PITCH WALKING IN SPACER-DEFINED FINS: SOLUTION KEY

PROBLEM

Parallel carbon mandrels repeat with pitch P. Atomic-layer deposition covers them with nitride, and a directional etch leaves one nitride spacer on each mandrel side wall. The carbon is removed, and each remaining spacer masks the etch of one fin. Each mandrel therefore gives two fins.

(a) Find the two kinds of fin pitch for arbitrary mandrel and spacer widths.
(b) Find their difference, the pitch walk, when all mandrels share one width M and all spacers share one width S. State the condition for equal pitches.
(c) Find the variance of the walk caused by independent errors of the shared widths.
(d) Add errors that differ from mandrel to mandrel and from spacer to spacer.
(e) Find what remains of these local errors in the mean walk of N successive mandrels.
(f) Choose the number of deposition cycles, and find the probability that the walk exceeds a tolerance.
(g) Evaluate the results for a model array.

PREMISES AND CONVENTIONS

1. The x axis runs across the fins. The cross-section is two-dimensional, with vertical side walls.

2. The centre of mandrel k lies at x = kP, where k is an integer. P has no error. A change of mandrel width moves the two side walls by equal amounts in opposite directions.

3. Mandrel k has width M_k. Its left spacer has width L_k and its right spacer has width R_k. Each spacer touches its mandrel and extends outwards.

4. The fin etch shifts both edges of a fin symmetrically relative to its spacer. The centre of the fin then coincides with the centre of the spacer, whatever the etch bias.

5. Spacers that face each other across a gap do not touch. For shared widths this means P − M − 2S > 0.

6. A fin pitch is a centre-to-centre distance. A_k is the pitch across mandrel k, and B_k is the pitch across the gap between mandrels k and k + 1. The walk is the signed difference W_k = A_k − B_k. A positive walk means that the pitch across the mandrel is the larger one.

7. E[ ] denotes an expectation, Var a variance and Cov a covariance. All errors have mean zero and finite variance.

SOLUTION

(a) The two fin pitches

The left side wall of mandrel k is at kP − M_k/2. The left spacer extends from there outwards by L_k, so its centre is a further L_k/2 to the left. The right spacer follows in the same way. The two fin centres are

  l_k = kP − M_k/2 − L_k/2,
  r_k = kP + M_k/2 + R_k/2.

The pitch across the mandrel is the distance between these two centres:

  A_k = r_k − l_k = M_k + (L_k + R_k)/2.      (1)

The next fin to the right is the left fin of mandrel k + 1, whose centre is

  l_(k+1) = (k + 1)P − M_(k+1)/2 − L_(k+1)/2.

Subtracting r_k gives the pitch across the gap:

  B_k = P − (M_k + M_(k+1))/2 − (R_k + L_(k+1))/2.      (2)

The pitch across the mandrel depends on one mandrel, while the pitch across the gap depends on two. This distinction matters in part (d).

(b) Shared widths

Set every M_k equal to M and every L_k and R_k equal to S. Equations (1) and (2) become

  A = M + S,
  B = P − M − S.

Their sum is P, because one mandrel period contains one pitch of each kind. Their difference is

  W = A − B = 2(M + S) − P.      (3)

From A + B = P and A − B = W it follows that

  A = P/2 + W/2,
  B = P/2 − W/2.

Each pitch thus departs from the mean fin pitch P/2 by half the walk, with opposite signs. The pitches are equal when W = 0, that is, when

  M + S = P/2.      (4)

The same condition can be read from the open spaces between the spacers. After the carbon is removed, the space left by a mandrel has width M. The space between facing spacers has width G = P − M − 2S. Then

  M − G = M − P + M + 2S = 2(M + S) − P = W.      (5)

The walk is therefore also the difference between two neighbouring spaces, and it vanishes when these spaces are equal.

(c) Variance from shared errors

Let the shared widths in one array be

  M = M₀ + m,
  S = S₀ + s.

Here M₀ and S₀ are the mean widths. The errors m and s are drawn once for each array and apply to all its mandrels and spacers. Their standard deviations are σ_M and σ_S, and they are independent of each other. Inserting the widths into equation (3) gives

  W = W₀ + 2m + 2s,  with W₀ = 2(M₀ + S₀) − P.      (6)

Since m and s have mean zero, E[W] = W₀. The variance is the mean square of the remainder:

  Var W = E[(2m + 2s)²]
     = 4E[m²] + 8E[ms] + 4E[s²].

Independence and zero means give E[ms] = E[m]E[s] = 0. With E[m²] = σ_M² and E[s²] = σ_S²,

  Var W = 4(σ_M² + σ_S²),
  σ_W = 2√(σ_M² + σ_S²).      (7)

The same result follows from the two pitches, which shows where the factor 4 arises. Since P is fixed, A changes by m + s and B changes by −(m + s). Hence

  Var A = Var B = σ_M² + σ_S²,
  Cov(A, B) = −(σ_M² + σ_S²).

The variance of a difference is

  Var(A − B) = Var A + Var B − 2Cov(A, B).

The first two terms together contribute 2(σ_M² + σ_S²), and the covariance term contributes the same amount again. Treating A and B as independent would drop the covariance term and give half the correct variance. The independence assumed here is that of m and s. The two pitches are fully anticorrelated whenever σ_M² + σ_S² > 0.

(d) Local errors

Now let the widths also vary within an array:

  M_k = M₀ + m + u_k,
  L_k = S₀ + s + v_k,
  R_k = S₀ + s + w_k.

The local mandrel errors u_k have standard deviation τ_M. The local spacer errors v_k and w_k have standard deviation τ_S. All local errors are independent of one another and of m and s.

Subtracting equation (2) from equation (1) gives

  W_k = (3/2)M_k + (1/2)M_(k+1) + (1/2)L_k + R_k + (1/2)L_(k+1) − P.      (8)

The coefficients have a direct geometrical meaning:

• A mandrel wider by u_k increases A_k by u_k. It also moves the right fin towards the gap by u_k/2, which decreases B_k by u_k/2. The walk rises by (3/2)u_k.

• The next mandrel, wider by u_(k+1), decreases B_k by u_(k+1)/2 and leaves A_k unchanged. The walk rises by (1/2)u_(k+1).

• A right spacer wider by w_k moves its fin centre by w_k/2. This increases A_k and decreases B_k by that amount, so the walk rises by w_k.

• The left spacer of mandrel k affects A_k but not B_k. The left spacer of mandrel k + 1 affects B_k but not A_k. Each enters the walk with coefficient 1/2.

The mandrel coefficients add up to 2, and so do the spacer coefficients. Inserting the widths into equation (8) therefore gives

  W_k = W₀ + 2m + 2s + (3/2)u_k + (1/2)u_(k+1) + (1/2)v_k + w_k + (1/2)v_(k+1).      (9)

All error terms in this sum are independent, so their variances add with squared coefficients. The local mandrel errors contribute

  [(3/2)² + (1/2)²]τ_M² = (5/2)τ_M².

The local spacer errors contribute

  [(1/2)² + 1² + (1/2)²]τ_S² = (3/2)τ_S².

The total variance of a single walk is

  Var W_k = 4(σ_M² + σ_S²) + (5/2)τ_M² + (3/2)τ_S².      (10)

For τ_M = τ_S = 0 this returns equation (7). The factor 4 thus belongs to errors shared by the neighbouring mandrels and spacers. An error of the same variance that is independent from feature to feature enters with a smaller factor: 5/2 for mandrels and 3/2 for spacers.

(e) Mean walk of N mandrels

Define the mean over N successive mandrels of one array:

  W̄ = (W_1 + W_2 + … + W_N)/N.

The part W₀ + 2m + 2s is the same in every term and passes unchanged into W̄. The local part needs the covariances between different walks, because neighbouring walks share some local errors.

By equation (9), W_k contains (1/2)u_(k+1) and W_(k+1) contains (3/2)u_(k+1). Both also contain (1/2)v_(k+1). No other local error is common to them. Their local covariance is therefore

  C₁ = (3/4)τ_M² + (1/4)τ_S².

Walks whose indexes differ by two or more share no local error, so their local covariance is zero.

The local variance of the sum consists of N single variances and twice the N − 1 neighbour covariances:

  N[(5/2)τ_M² + (3/2)τ_S²] + 2(N − 1)[(3/4)τ_M² + (1/4)τ_S²]
     = (4N − 3/2)τ_M² + (2N − 1/2)τ_S².

Division by N² gives the local variance of the mean:

  V_N = [(4N − 3/2)τ_M² + (2N − 1/2)τ_S²]/N².      (11)

For N = 1 this reduces to (5/2)τ_M² + (3/2)τ_S², in agreement with equation (10). For N → ∞ it tends to zero as 1/N. The full variance of the mean is

  Var W̄ = 4(σ_M² + σ_S²) + V_N.

The local part of this variance tends to zero as N → ∞, while the shared part does not depend on N. In one given array, where m and s have fixed values, W̄ tends in mean square to W₀ + 2m + 2s.

(f) Cycle number and tolerance

Let each deposition cycle add the thickness g to a side wall, and let the directional etch leave this lateral thickness unchanged. After n cycles the mean spacer width is S₀ = ng. By equation (6), the mean walk is

  W₀ = 2(M₀ + ng) − P.      (12)

One additional cycle changes W₀ by 2g. Balance would require n = (P/2 − M₀)/g, which need not be an integer. Assume P/2 − M₀ ≥ g and take the nearest integer:

  n = floor[(P/2 − M₀)/g + 1/2].      (13)

The spacer width then differs from P/2 − M₀ by at most g/2. Since the walk contains twice this difference,

  |W₀| ≤ g.      (14)

To show that the smallest |W₀| is the best choice, let all errors be Gaussian, and let their variances be the same for the cycle numbers under comparison. The linear expression (9) is used for all values of the errors. A sum of independent Gaussian variables is Gaussian, so W_k is Gaussian with mean W₀ and variance σ², where σ² is given by equation (10).

Let T > 0 be the tolerance. The probability that |W_k| ≤ T is the integral of the Gaussian density from −T to T:

  Y = (1/2){erf[(T − W₀)/(√2 σ)] + erf[(T + W₀)/(√2 σ)]}.      (15)

The derivative of erf(z) is (2/√π)exp(−z²). Hence

  dY/dW₀ = {exp[−(T + W₀)²/(2σ²)] − exp[−(T − W₀)²/(2σ²)]}/(σ√(2π)).

For W₀ > 0 we have (T + W₀)² > (T − W₀)², so the first exponential is smaller than the second and the derivative is negative. Equation (15) is unchanged when W₀ is replaced by −W₀. Y therefore falls as |W₀| grows, and the cycle number with the smallest |W₀| gives the largest Y. Equation (13) selects this number.

The probability that a walk lies outside the tolerance is

  Q = 1 − Y.      (16)

This refers to one mandrel in a randomly drawn array. Walks within the same array are not independent, because they share m and s.

(g) Numerical illustration: carbon mandrels with nitride spacers

The model array has mandrel pitch P = 60 nm and mean mandrel width M₀ = 20 nm. The tolerance is T = 2 nm. The remaining inputs are assumed parameters of the model:

  growth per cycle: g = 0.06 nm
  shared mandrel error: σ_M = 0.5 nm
  shared spacer error: σ_S = 0.2 nm
  local mandrel error: τ_M = 0.4 nm
  local spacer error: τ_S = 0.15 nm

Step 1: centring. The balanced spacer width is P/2 − M₀ = 10 nm. Equation (13) gives n = 167 cycles and S₀ = 10.02 nm. The mean pitches are

  A₀ = M₀ + S₀ = 30.02 nm,
  B₀ = P − M₀ − S₀ = 29.98 nm.

The mean walk is W₀ = 0.0400 nm, which satisfies equation (14). One cycle fewer would give −0.0800 nm, which is larger in magnitude. The mean gap between facing spacers is G₀ = 19.96 nm. It is positive, as premise 5 requires for the mean widths.

Step 2: shared errors. The two contributions to equation (7) are

  4σ_M² = 1 nm²,
  4σ_S² = 0.160 nm².

Their sum is 1.16 nm², so the shared errors alone give σ_W = 1.08 nm.

Step 3: local errors. Their contributions to equation (10) are

  (5/2)τ_M² = 0.400 nm²,
  (3/2)τ_S² = 0.0338 nm².

The total variance is 1.59 nm², and the standard deviation of a single walk is σ = 1.26 nm.

Step 4: averaging. For N = 50 successive mandrels, equation (11) gives a local standard deviation of the mean of √V_N = 0.117 nm. For a single walk the local standard deviation is 0.659 nm. The shared standard deviation remains 1.08 nm in both cases.

Step 5: tolerance. With shared errors alone, equation (16) gives Q = 6.35 %. With the local errors included, it gives

  Q = 11.3 %.

In this model array, a single walk thus has mean 0.0400 nm and standard deviation 1.26 nm, and it exceeds the tolerance of 2 nm in magnitude with a probability of 11.3 %.

The probability Q that a single walk lies outside the tolerance is plotted on a logarithmic scale against T, with the mean walk held at W₀ = 0.0400 nm and the standard deviation at 1.26 nm with local errors and 1.08 nm without them. Both curves fall ever more steeply as the tolerance widens, and they move apart, so leaving out the local errors underestimates Q by a factor that grows with T.

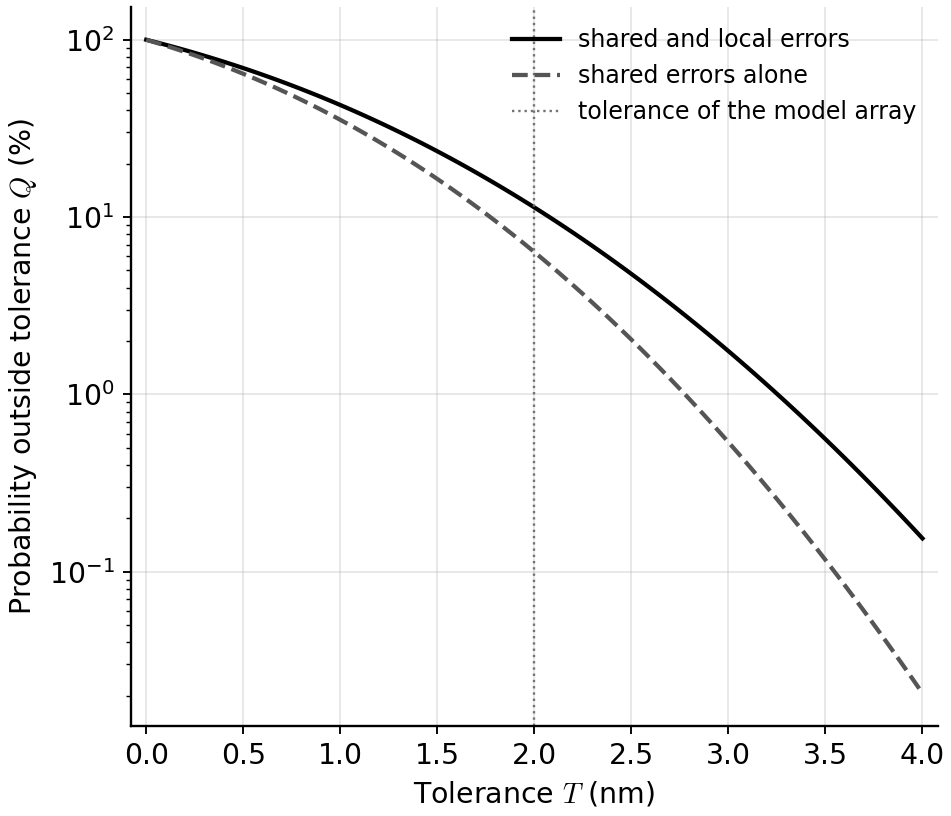

